\section*{Drift without diffusion in a self-repelling packet}

\subsection*{Model and leading result}

Holes trapped in a silicon nitride layer move along $x$ with a constant effective mobility $\mu$. Conventions: $n(x,t)$ is the sheet density (holes per area), $N=\int n\,dx$ is the number per unit width, $q>0$ is the elementary charge, and $C$ is the capacitance per area to a grounded gate. Premises:
\begin{itemize}
\item the potential is local, $V=qn/C$;
\item all $N$ holes start on the line $x=0$ at $t=0$, and none are lost;
\item the holes move by drift alone.
\end{itemize}
The flux is then $-\mu n\,\partial_xV$, and continuity gives
\begin{equation}
\partial_t n=B\,\partial_x(n\,\partial_x n),\qquad B=\frac{\mu q}{C}.
\end{equation}
Try $n_0=A(t)\,(x_f^2-x^2)$ for $|x|<x_f$ and zero outside. The $x^2$ terms give $\dot A=-6BA^2$, so $A=1/(6Bt)$. The remaining terms give $\dot x_f=x_f/(3t)$. The condition $\tfrac43Ax_f^3=N$ fixes the scale:
\begin{equation}
n_0=\frac{x_f^2-x^2}{6Bt},\qquad
x_f=\left(\frac{9\mu qNt}{2C}\right)^{1/3},\qquad
n_p=n_0(0,t)=\frac{3N}{4x_f}\propto t^{-1/3}.
\end{equation}
The variance of this parabola is $x_f^2/5$.

\subsection*{Where the assumption enters}

The third premise is now dropped; the others stay. For nondegenerate trap occupation the Einstein relation gives $D=\mu k_BT/q$, and the flux becomes
\begin{equation}
-Bn\,\partial_xn-D\,\partial_xn=-B\,(n+n_T)\,\partial_xn,\qquad
n_T=\frac DB=\frac{Ck_BT}{q^2}.
\end{equation}
Drift alone therefore means $n\gg n_T$. The mobility cancels from $n_T$. The control parameter is
\begin{equation}
\varepsilon=\frac{n_T}{n_p}=\frac{4n_Tx_f}{3N}\propto(\mu t)^{1/3}.
\end{equation}
It grows with time, because spreading dilutes the charge that drives the drift. Near the edge the condition fails at any $t>0$: the parabola lies below $n_T$ over a rim of width $x_f(1-\sqrt{1-\varepsilon})$ for $\varepsilon<1$.

\subsection*{First correction to the width}

With diffusion the density has a tail and no sharp edge, so the width is measured by the second moment $S=\int x^2n\,dx$. Two integrations by parts give
\begin{equation}
\dot S=2DN+B\int n^2\,dx .
\end{equation}
Write $n=n_0+n_1$ and $S=S_0+S_1$, with $S_0=Nx_f^2/5$ and $\int n_1\,dx=0$. Subtract the same identity for $n_0$, which has $D=0$:
\begin{equation}
\dot S_1=2DN+2B\int n_0n_1\,dx+B\int n_1^2\,dx .
\end{equation}
Since $n_0$ is quadratic in $x$ inside the edge, the cross term closes on $S_1$:
\begin{equation}
2B\int n_0n_1\,dx=\frac1{3t}\int_{|x|<x_f}(x_f^2-x^2)\,n_1\,dx
=-\frac{S_1}{3t}+\frac1{3t}\int_{|x|>x_f}(x^2-x_f^2)\,n\,dx .
\end{equation}
Hence
\begin{equation}
\dot S_1+\frac{S_1}{3t}=2DN+r,\qquad
r=\frac1{3t}\int_{|x|>x_f}(x^2-x_f^2)\,n\,dx+B\int n_1^2\,dx\ \ge 0 .
\end{equation}
To first order in $n_T$ the remainder $r$ drops out: $n_1^2$ is of second order, and the linearised $n_1$ lives on $|x|\le x_f$, where $n_0$ does. With $S_1(0)=0$ the solution is $S_1=\tfrac32DNt$, so
\begin{equation}
\boxed{\;\langle x^2\rangle=\frac{x_f^2}5+\frac32Dt+\dots
=\frac{x_f^2}5\left(1+\frac54\,\varepsilon+\dots\right)\;}
\end{equation}

Consequences:
\begin{itemize}
\item Adding the free-diffusion variance $2Dt$ to $x_f^2/5$ overstates the first correction by a factor $4/3$. Diffusion flattens the packet and so weakens its self-repulsion; this is the term $-S_1/(3t)$.
\item Because $r\ge0$, the two displayed terms are a lower bound on the variance within the drift-diffusion model.
\item The equivalent half-width $w=\sqrt{5\langle x^2\rangle}$, equal to $x_f$ for the parabola, is $w=x_f(1+\tfrac58\varepsilon+\dots)$.
\end{itemize}

\subsection*{Check through the density profile}

At first order put $n_1=n_T\,g(\xi)$ with $\xi=x/x_f$. Multiply the linearised equation $\partial_tn_1=B\,\partial_x^2(n_0n_1)+D\,\partial_x^2n_0$ by a smooth $\varphi(\xi)$ and integrate over $x$:
\begin{equation}
\int_{-1}^1 g\left[(1-\xi^2)\varphi''-2\xi\varphi'-2\varphi\right]d\xi
=-\int_{-1}^1(1-\xi^2)\varphi''\,d\xi .
\end{equation}
The choice $\varphi=1$ gives $\int g\,d\xi=0$. The choice $\varphi=\xi^2$ then gives $\int\xi^2g\,d\xi=\tfrac13$, so $S_1=n_Tx_f^3/3=\tfrac32DNt$, as before.

Legendre polynomials $\varphi=P_l$ turn the bracket into $-[l(l+1)+2]P_l$. For even $l\ge2$ the right side is $-4$, hence
\begin{equation}
\int_{-1}^1gP_l\,d\xi=\frac4{l(l+1)+2},\qquad
G=\int_{-1}^1g^2\,d\xi=\sum_{l=2,4,\dots}\frac{8(2l+1)}{[l(l+1)+2]^2}.
\end{equation}
The terms of $G$ fall as $l^{-3}$, so the sum converges, to 0.90. The square term in $r$, relative to the source $2DN$, is therefore $\tfrac38G\varepsilon$ at leading order.

\subsection*{Size for a hole packet in a nitride layer}

Model system: temperature 400 K and storage time 10⁶ s. Assumed parameters are a dielectric of relative permittivity 4 and thickness 8 nm between the charge sheet and the gate, so that $C=\varepsilon_r\varepsilon_0/d$; a packet of 2 × 10⁷ holes per cm of width; and an effective hole mobility of 3 × 10⁻¹⁷ cm$^2$/(V\,s). For comparison, a second packet has the same $N$ and an assumed mobility of 3 × 10⁻¹⁸ cm$^2$/(V\,s).

The thermal density is $n_T=$ 9.52 × 10¹⁰ cm$^{-2}$ for both packets.

\begin{center}
\begin{tabular}{lcc}
 & hole packet & slower packet\\ \hline
$x_f$ (nm) & 99.2 & 46.1\\
$n_p$ (cm$^{-2}$) & 1.51 × 10¹² & 3.26 × 10¹²\\
$\varepsilon$ & 0.0630 & 0.0292\\
variance correction $\tfrac54\varepsilon$ (\%) & 7.9 & 3.7\\
half-width correction $\tfrac58\varepsilon x_f$ (nm) & 3.9 & 0.84\\
\end{tabular}
\end{center}

For the hole packet, diffusion raises the equivalent half-width by 3.9\%. The rim where the parabola lies below $n_T$ is 3.2 nm wide. The square term in $r$ is 2.1\% of the source $2DN$.

The more mobile packet has the larger relative correction, by the factor $(\mu_1/\mu_2)^{1/3}=$ 2.15. Its mobility speeds up drift and diffusion alike, but at a given time it has diluted itself further towards $n_T$. These sizes belong to the model with the assumed parameters.

The first-order variance correction $\tfrac54\varepsilon$ grows with time for both packets and is always larger for the more mobile one. It is plotted relative to $x_f^2/5$, at 400 K and with the same $N$ and $C$ as in the table. The uppermost curve shows the hole packet with the free-diffusion variance $2Dt$ added instead, which overstates the correction by the factor $4/3$ at every time.

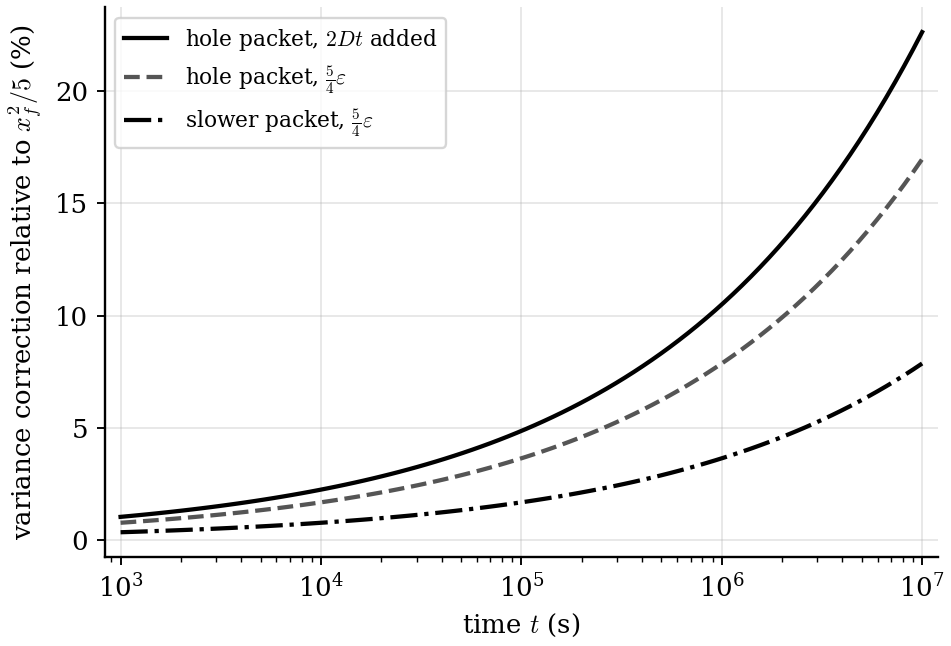

